Appendix. Ion time constants inferred from an optimised bias window: Cr and nitrogen ions in reactive HiPIMS

1. Quantities and premises

A Cr target is sputtered in nitrogen by repeated high-power pulses. J_m(t) is the number flux of Cr⁺ arriving at the substrate sheath, and J_g(t) is the summed number flux of N₂⁺ and N⁺. Time t runs from the moment at which ions begin to arrive. A synchronised bias of fixed on-state voltage is applied during a set of times W in each pulse. Ions arriving within W count as accelerated, and all others count as not accelerated.

Three premises are used. The bias does not alter J_m or J_g. The sheath transit time is set to zero. The next pulse comes so late that the tail of each flux may be integrated to infinity.

The accelerated doses per pulse and unit area are

M(W) = ∫_W J_m dt,  G(W) = ∫_W J_g dt.  (1)

The flux ratio is ρ(t) = J_m(t)/J_g(t), with J_g > 0.

2. The best window for a given gas-ion dose

For a constant λ ≥ 0, let S be the set of times at which ρ(t) > λ. Let W be any other set with G(W) ≤ G(S). Write 1_S and 1_W for the functions that equal one inside the respective set and zero outside it. Then

(1_S − 1_W)(J_m − λJ_g) ≥ 0 at every t.  (2)

Inside S the second factor is positive and the first is zero or one. Outside S the second factor is zero or negative and the first is zero or minus one. Integration of (2) gives

M(S) − M(W) ≥ λ[G(S) − G(W)] ≥ 0.  (3)

No window with the same or a smaller gas-ion dose therefore accelerates more metal ions than S.

If ρ rises strictly to one peak and then falls strictly, S is a single interval t₁ < t < t₂. Where both ends lie inside the pulse period and ρ is continuous,

ρ(t₁) = ρ(t₂) = λ.  (4)

Condition (4) also tells how to find the ends. A thin strip of time at an edge contributes metal and gas ions in the ratio ρ at that edge. Each edge is moved until its strip yields the ratio λ, with ρ rising through λ at t₁ and falling through λ at t₂.

3. Model and data

The model has four unknown parameters g, s, K and κ:

J_g(t) = g exp(−st),
J_m(t) = gKt exp(−qt),  q = s + κ,  (5)
ρ(t) = Kt exp(−κt).

The decay times are τ_g = 1/s for the nitrogen ions and τ_m = 1/q for the Cr ions. With κ > 0 the ratio starts at zero, peaks at t* = 1/κ and returns to zero, so every λ between zero and the peak value gives one interval with two interior ends. As λ rises from zero to the peak value, the gas-ion dose of this interval falls continuously from the full dose to zero. Each intermediate dose thus has its own λ.

The following values are made for this exercise and rounded as data are. The strip ratio was set to λ = 2.2, which is taken as exact.

Early edge t₁: 25 µs, standard error 2 µs
Late edge t₂: 118 µs, standard error 5 µs
Gas-ion dose within the window, D: 3.5 × 10¹² cm⁻², standard error 4 %
Gas-ion dose after the window, D₂: 3.0 × 10¹² cm⁻², standard error 4 %
Cr-ion dose within the window, M: 9.7 × 10¹² cm⁻², standard error 4 %

The doses were collected with the gate set to the listed edge times, and the gate timing is exact. The errors of t₁ and t₂ state how well the crossings ρ = λ were located. All five errors are independent. The reading M is withheld from the inference and serves as a test in section 6.

4. Inference of the parameters

Write L = t₂ − t₁. Equal ratios at the two ends mean t₁ exp(−κt₁) = t₂ exp(−κt₂). Taking logarithms gives

κ = ln(t₂/t₁)/L.  (6)

The peak time t* = L/ln(t₂/t₁) is therefore the logarithmic mean of the two edge times. It follows from the edges without any flux value.

The gas-ion doses obey D + D₂ = (g/s) exp(−st₁) and D₂ = (g/s) exp(−st₂). Their quotient is exp(sL), so

s = ln(1 + D/D₂)/L,  (7)
g = s(D + D₂) exp(st₁).  (8)

Adding (6) and (7) gives the decay rate of the Cr flux:

q = ln[(t₂/t₁)(1 + D/D₂)]/L.  (9)

The threshold then fixes the amplitude of the ratio and its peak value:

K = λ exp(κt₁)/t₁,  ρ* = K/(eκ),  (10)

where e is the base of natural logarithms.

The data give κ = 0.0167 µs⁻¹, s = 0.00831 µs⁻¹ and q = 0.0250 µs⁻¹. The amplitudes are g = 6.65 × 10¹⁶ cm⁻² s⁻¹ and K = 0.134 µs⁻¹.

5. How the data errors carry through

Small errors are followed to first order. Define the logarithmic slopes of ρ at the ends, both counted positive:

α₁ = 1/t₁ − κ,  α₂ = κ − 1/t₂.  (11)

They are positive because t₁ < 1/κ < t₂. Differentiation of (6) yields

δκ = −(α₁δt₁ + α₂δt₂)/L.  (12)

With u denoting a standard error,

u(κ) = √[(α₁u(t₁))² + (α₂u(t₂))²]/L.  (13)

The products α₁u(t₁) and α₂u(t₂) are the relative errors of the strip ratio that correspond to the edge errors. Here they are 4.7 % and 4.1 %.

For the gas decay rate let φ = D/(D + D₂). Since L in (7) is the exact gate length,

δs = (φ/L)(δD/D − δD₂/D₂).  (14)

An error factor common to D and D₂ cancels. With r(D) and r(D₂) as the independent relative standard errors,

u(s) = (φ/L)√[r(D)² + r(D₂)²].  (15)

The errors of κ and s come from different readings, so u(q)² = u(κ)² + u(s)². The errors of the times follow from u(1/κ) = u(κ)/κ² and its counterparts for s and q:

t* = 59.9 ± 2.4 µs
τ_g = 120.3 ± 4.7 µs
τ_m = 40.0 ± 1.2 µs

For g, the logarithm of (8) is differentiated and (14) inserted. With c = (φ/L)(1/s + t₁),

δg/g = (φ + c)δD/D + (1 − φ − c)δD₂/D₂.  (16)

The two coefficients add up to one, as they must, because a common factor in both doses multiplies g by that factor. The relative standard error of g is 5.7 %.

The parameters K and κ share the errors of t₁ and t₂ and are therefore correlated. It is simplest to follow the inferred ratio curve itself. From (10),

ln ρ(t) = ln λ + ln(t/t₁) − κ(t − t₁).  (17)

At fixed t, use of (12) gives

δ ln ρ(t) = −α₁[(t₂ − t)/L]δt₁ + α₂[(t − t₁)/L]δt₂.  (18)

Within the window the effect of each edge error is largest at its own edge and falls linearly to zero at the other. Setting t = 0 in the right-hand side of (18) gives δK/K, since ln ρ − ln t tends to ln K there:

δK/K = −(α₁t₂δt₁ + α₂t₁δt₂)/L.  (19)

Setting t = t* gives δρ*/ρ*, because a shift of the peak position does not change the peak height to first order. The results are

K = 0.134 ± 0.008 µs⁻¹
ρ* = 2.94 ± 0.10

6. Test with the withheld Cr-ion dose

Let x₁ = qt₁ and x₂ = qt₂, and define P(x) = (1 + x)exp(−x). Integration of J_m over the window gives the predicted dose

M_p = (gK/q²)[P(x₁) − P(x₂)].  (20)

Its error requires two mean arrival times within the window. With Q(x) = (2 + 2x + x²)exp(−x), the mean for Cr ions is

t̄_m = [Q(x₁) − Q(x₂)]/{q[P(x₁) − P(x₂)]}.  (21)

For nitrogen ions, exp(−sL) = D₂/(D + D₂) leads to

t̄_g = t₁ + 1/s − LD₂/D.  (22)

The means are t̄_m = 65.1 µs and t̄_g = 65.6 µs.

The edge errors enter through ρ. Averaging (18) over the Cr ions in the window replaces t by t̄_m, because (18) is linear in t. The dose errors enter through J_g. For a gas flux normalised to the dose D in the window, a change δs alters ln J_g(t) by (t̄_g − t)δs. Averaging this over the Cr ions gives (t̄_g − t̄_m)δs. With b = (φ/L)(t̄_g − t̄_m), the sum is

δM_p/M_p = −α₁[(t₂ − t̄_m)/L]δt₁ + α₂[(t̄_m − t₁)/L]δt₂ + (1 + b)δD/D − bδD₂/D₂.  (23)

The four contributions to the relative standard error, in the order of (23), are:

Early edge: 2.7 %
Late edge: 1.8 %
Dose within the window: 4.0 %
Dose after the window: 0.010 %

Added in quadrature they give 5.1 %. The prediction is M_p = 9.43 × 10¹² cm⁻², and the reading is M = 9.7 × 10¹² cm⁻². Their logarithmic difference is

ln(M/M_p) = 0.029 ± 0.065,

where the error combines that of the prediction with that of the reading. The difference is smaller than one standard error, so the withheld reading is compatible with the model.

A wrong relative sensitivity of the detectors would not show in this test. Suppose that every recorded Cr count is too large by a factor C. The true ratio at both edges is then λ/C. Equation (6) still holds, while K and ρ* are recorded too large by C. The predicted and recorded Cr doses are too large by the same factor, which cancels in ln(M/M_p). Thus the times t*, τ_g and τ_m do not depend on C, whereas K and ρ* do.

7. What the choice of window gains

A window that opens at t = 0 and admits the same gas-ion dose must close at a time t₀ given by

1 − exp(−st₀) = exp(−st₁) − exp(−st₂).  (24)

With the inferred central values t₀ = 69.2 µs. Its Cr dose is (gK/q²)[1 − P(qt₀)]. The quotient of the optimum dose and this dose is

[P(x₁) − P(x₂)]/[1 − P(qt₀)] = 1.29.  (25)

The amplitudes g and K have cancelled, so (25) depends on the decay rates and the edge times alone.

8. The window for half the gas-ion dose

The inferred parameters also give the best window for another dose. Let the new window t′₁ < t < t′₂ admit half the gas-ion dose of the old one. Its ends have equal ratios, so with v = t′₂/t′₁ equation (6) becomes

t′₁ = ln v/[κ(v − 1)],  t′₂ = vt′₁.  (26)

One equation for v remains:

exp(−st′₁) − exp(−st′₂) = f/2,  f = exp(−st₁) − exp(−st₂).  (27)

Here t₁ and t₂ are the exact gate times of the old window. The amplitude g has dropped out, and the errors of t′₁ and t′₂ come from κ and s alone.

Let α′₁ and α′₂ be the slopes (11) at the new ends, L′ = t′₂ − t′₁, and E₁ = exp(−st′₁), E₂ = exp(−st′₂). The equal-ratio condition and the dose condition change by

α′₁δt′₁ + α′₂δt′₂ = −L′δκ,  (28)
E₁δt′₁ − E₂δt′₂ = BδS,  δS = δs/s,  B = (f/2)(t̄_g − t̄′_g).  (29)

The mean arrival time of nitrogen ions in the new window is

t̄′_g = 1/s + (t′₁E₁ − t′₂E₂)/(E₁ − E₂).  (30)

Equation (29) arises because the derivative of exp(−st′₁) − exp(−st′₂) with respect to s, at fixed times, is −(f/2)(t̄′_g − 1/s), and that of f/2 is −(f/2)(t̄_g − 1/s).

Solving the pair with N = α′₁E₂ + α′₂E₁ yields

δt′₁ = (−L′E₂δκ + α′₂BδS)/N,
δt′₂ = (−L′E₁δκ − α′₁BδS)/N.  (31)

Both ends move earlier when κ is larger, in keeping with the earlier peak. Since the errors of κ and s are independent, their contributions to each end add in quadrature:

t′₁ = 40.6 ± 2.0 µs
t′₂ = 84.6 ± 2.8 µs

The new window retains a fraction

[P(qt′₁) − P(qt′₂)]/[P(x₁) − P(x₂)] = 0.535  (32)

of the Cr-ion dose at half the gas-ion dose. This fraction exceeds one half. The reason lies in the threshold: the new window keeps the times of highest ρ, and the times removed from the old window all have a lower ratio than those retained. The mean ratio of Cr to nitrogen ions within the window therefore rises by the factor 1.07.

The flux ratio ρ(t) is plotted against time for the inferred values K = 0.134 µs⁻¹ and κ = 0.0167 µs⁻¹, with the ends of the old and the new window marked on the curve. The two ends of each window lie at the same height, 2.2 for the old window and 2.75 for the new one. The new window lies inside the old one and encloses the peak.

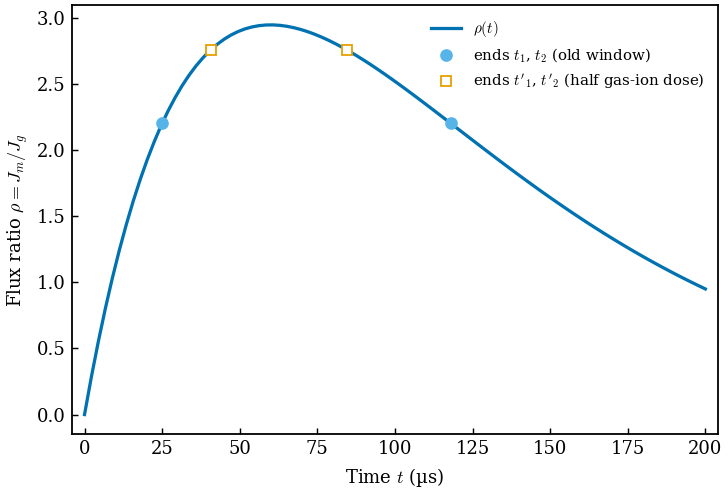

